## Response of the particle flux in a trench

### The uniform-flux result

A feature is recessed below a flat surface and opens to the gas through a plane mouth. We consider the steady state under four premises.

1. The molecules entering the mouth come from a Maxwellian gas at rest, with partial pressure $p$, temperature $T$ and molecular mass $m$.
2. Inside the feature they fly in straight lines between fixed walls, without colliding with one another.
3. A molecule that hits a wall sticks with probability $s$. Otherwise it is re-emitted from the same point with the cosine law.
4. No part is sealed off: at $s=0$, a molecule leaving any wall point escapes within some fixed number $r$ of flights with probability at least $\varepsilon>0$.

The incident flux $\Gamma(\mathbf x)$ counts all arrivals per unit area and time, repeated ones included. On an open flat surface the Maxwell distribution gives

$$\Gamma_0=\frac{p}{\sqrt{2\pi m k_BT}}. \tag{1}$$

The radiance, the flow per unit projected area and solid angle, is constant along a free flight. It is $\Gamma_0/\pi$ on rays from the mouth and $(1-s)\Gamma(\mathbf x')/\pi$ on rays from a wall point $\mathbf x'$. With $\theta$ measured from the normal at $\mathbf x$, summing over directions gives

$$\Gamma=\Gamma_0\,g+(1-s)K\Gamma, \tag{2}$$

$$g=\frac1\pi\int_{\rm mouth}\cos\theta\,d\Omega,\qquad K\Gamma=\frac1\pi\int_{\rm wall}\Gamma(\mathbf x')\cos\theta\,d\Omega .$$

Every line of sight ends on the mouth or on a wall, and $\cos\theta$ integrates to $\pi$ over the hemisphere. Writing $K1$ for $K$ applied to the constant 1, we therefore have $g+K1=1$, so at $s=0$ Eq. (2) is solved by

$$\Gamma(\mathbf x)=\Gamma_0 . \tag{3}$$

The difference $D$ of two bounded solutions obeys $D=K^rD$. Since $K^r1$ is the probability of not escaping in $r$ flights, $\max|D|\le(1-\varepsilon)\max|D|$, and $D=0$. The flux is thus uniform and equal to the open-surface value, whatever the shape.

### Problem

A model oxide trench is infinitely long, with vertical sides and a flat bottom. Its width is $w$ = 100 nm and its depth $H$ = 400 nm, so its aspect ratio is $A=H/w$ = 4. It is exposed to tetraethoxysilane (TEOS, $m$ = 208.33 amu) at $p$ = 10 Pa and $T$ = 700 K. Premises 1–4 are assumed, with $s=0$ in the base state, so every wall point receives $\Gamma_0$ = 6.90 × 10¹⁸ cm⁻² s⁻¹.

Predict the sign and size of the change in flux when:

- **(a)** the pressure rises by 10%;
- **(b)** the gas temperature rises by 10% at fixed pressure;
- **(c)** the depth is doubled, or the walls are heated with the outside gas unchanged;
- **(d)** $s$ rises to an assumed value of 0.001, at the original and at the doubled depth;
- **(e)** a fraction $f$ = 0.1 of the entering flux is turned into a vertical beam, the total being unchanged.

### Prediction by reasoning

**(a) Pressure.** The premises still hold, so the flux follows $\Gamma_0\propto p$ and rises by 10% at every point.

**(b) Gas temperature.** The mean speed grows as $T^{1/2}$, but the density falls as $1/T$. The flux falls everywhere, to first order by $\tfrac12\,\delta T/T$ = 5.0%.

**(c) Depth or wall temperature.** Neither enters Eq. (3), so the flux does not change. Hotter walls alter the speed of re-emitted molecules, which does not appear in Eq. (2). Greater depth alters the route by which molecules arrive. Integration along the trench reduces the weight $\cos\theta\,d\Omega/\pi$ to $\tfrac12\cos\psi\,d\psi$, where $\psi$ is the angle from the normal within the cross-section. On the bottom, at distance $y$ from one side,

$$g=\frac12\left[\frac{y}{\sqrt{y^2+H^2}}+\frac{w-y}{\sqrt{(w-y)^2+H^2}}\right]. \tag{4}$$

Its mean over the bottom is $\sqrt{1+A^2}-A$. Doubling the depth lowers this direct share from 12.3% to 6.23%, and re-emitted molecules make up the difference.

**(d) Sticking.** Iterating Eq. (2) gives

$$\frac{\Gamma}{\Gamma_0}=\sum_{n=0}^\infty(1-s)^nK^ng .$$

By Eq. (3) the terms $K^ng$ sum to 1. They are the probabilities that a molecule arriving at $\mathbf x$ in the base state has made $n$ earlier wall hits. Let $N(\mathbf x)$ be the mean of $n$. Then

$$\frac{\delta\Gamma}{\Gamma_0}=-sN+O(s^2),\qquad N=\sum_{k=1}^\infty K^k1=(I-K)^{-1}K1, \tag{5}$$

where $I$ is the identity. The flux falls, and because $1-(1-s)^n\le sn$, the relative loss is at most $sN$.

The uniform flux also bounds the size of $N$. Per unit trench length, the walls, bottom included, receive $\Gamma_0(2\cdot H+w)$ hits per unit time, while the mouth admits $\Gamma_0w$ molecules. The number $\nu$ of hits per entering molecule therefore has the mean $\langle\nu\rangle=1+2\cdot A$. Summed over the $\nu$ arrivals of one molecule, the earlier hits total $\nu(\nu-1)/2$. Using $\langle\nu^2\rangle\ge\langle\nu\rangle^2$, the wall average of $N$ satisfies

$$\bar N=\frac{\langle\nu(\nu-1)\rangle}{2\langle\nu\rangle}\ge A .$$

For an estimate, treat the flights as a random walk with steps of order $w$, which covers the depth in about $A^2$ steps. The first-order mean loss is then at least $sA$ = 0.40% and of order $sA^2$ = 1.6%. Doubling the depth doubles the bound and quadruples the estimate.

**(e) Collimation.** This change breaks premise 1. The source in Eq. (2) becomes $\Gamma_0[(1-f)g+f\chi]$, with $\chi=1$ on the bottom and $\chi=0$ on the sides. The isotropic part still gives a uniform flux, so

$$\frac{\delta\Gamma}{\Gamma_0}=f(b-1),\qquad b=(I-K)^{-1}\chi . \tag{6}$$

The bottom mean of $b$ is the mean number of bottom hits per beam molecule. It exceeds 1, since each such molecule hits the bottom once and some return. After each hit the chance of direct escape is at least the corner value of Eq. (4), $1/(2\sqrt{1+A^2})$, so the mean number is at most $2\sqrt{1+A^2}$. The bottom therefore gains, by no more than 72%.

The escape rate, $\int g\,\Gamma\,dl$ along the wall contour, must still equal the entry rate $\Gamma_0w$. Hence $\int g\,\delta\Gamma\,dl=0$, and some part of the sides must lose flux.

### Calculation

Divide the contour into strips of width $h$ = 25 nm, each with constant flux. Strip $i$ runs from node $i$ to node $i+1$, and $d_{i,j}$ is the distance between nodes $i$ and $j$. For this convex cross-section, Hottel's crossed-string rule gives

$$K_{ij}=\frac12\,\frac{d_{i,j}+d_{i+1,j+1}-d_{i+1,j}-d_{i,j+1}}{h}\quad(i\ne j),\qquad K_{ii}=0 .$$

Treating the mouth as one further strip $j$ gives $g_i$. The sum over $j$ telescopes to $g_i+\sum_jK_{ij}=1$, so the discrete equations preserve Eq. (3). Solving them for each change gives the model's $\delta\Gamma/\Gamma_0$, in percent of the base flux:

| Change | Bottom mean | Top strip of a side | Mean over all walls |
|---|---|---|---|
| (a) pressure | +10 | +10 | +10 |
| (b) gas temperature | −4.7 | −4.7 | −4.7 |
| (c) depth or wall temperature | 0 | 0 | 0 |
| (d) sticking, original depth | −1.1 | −0.47 | −1.0 |
| (d) sticking, doubled depth | −3.1 | −0.81 | −2.6 |
| (e) collimation | +15 | −5.5 | +3.9 |

At the original depth, halving $h$ changes the bottom entries of (d) and (e) by less than 1% of their values.

Equation (5) gives $\bar N$ = 10 at the original depth and 27 at the doubled depth. Both lie between $A$ and $A^2$, and their ratio, 2.6, lies between the doubling of the bound and the quadrupling of the estimate. Depth, which has no effect at zero sticking, thus sets the sensitivity to sticking. In (e) the bottom gain is within its bound, and the top of the sides shows the predicted loss.

The loss caused by sticking is smallest at the mouth, grows down the side and levels off toward the bottom, and at the same distance $z$ below the mouth it is larger in the deeper trench. The points show it for each side strip in case (d), with $s$ = 0.001 and $w$ = 100 nm, at depths of 400 nm and 800 nm. The horizontal lines are the means over all walls, 1.0% and 2.6%.

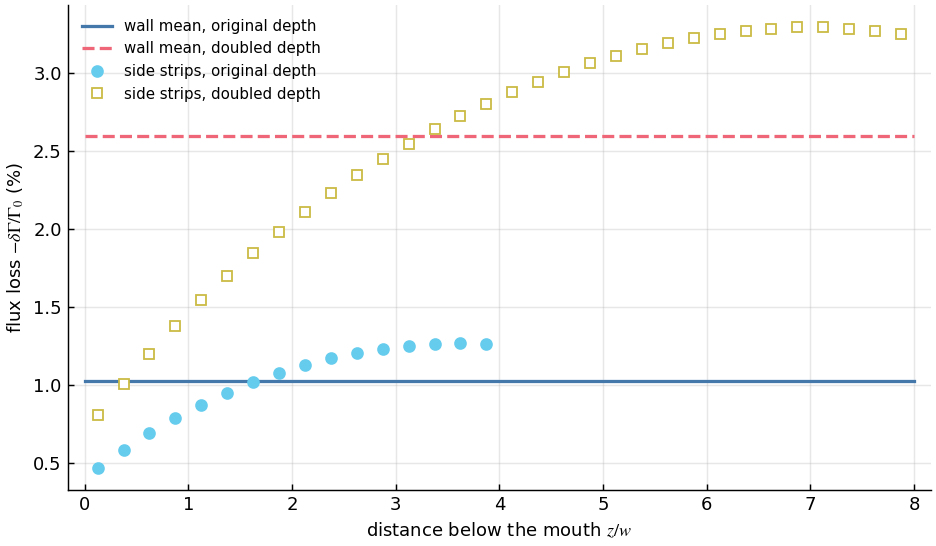

Underestimating every $K_{ij}$ by the same relative amount changes the discrete equations in the same way as a sticking probability of that amount. Rows (d) therefore also give the response to this numerical error: at the doubled depth, wall-to-wall view factors too small by 0.1% lower the bottom flux by 3.1%, an amplification by a factor of 31.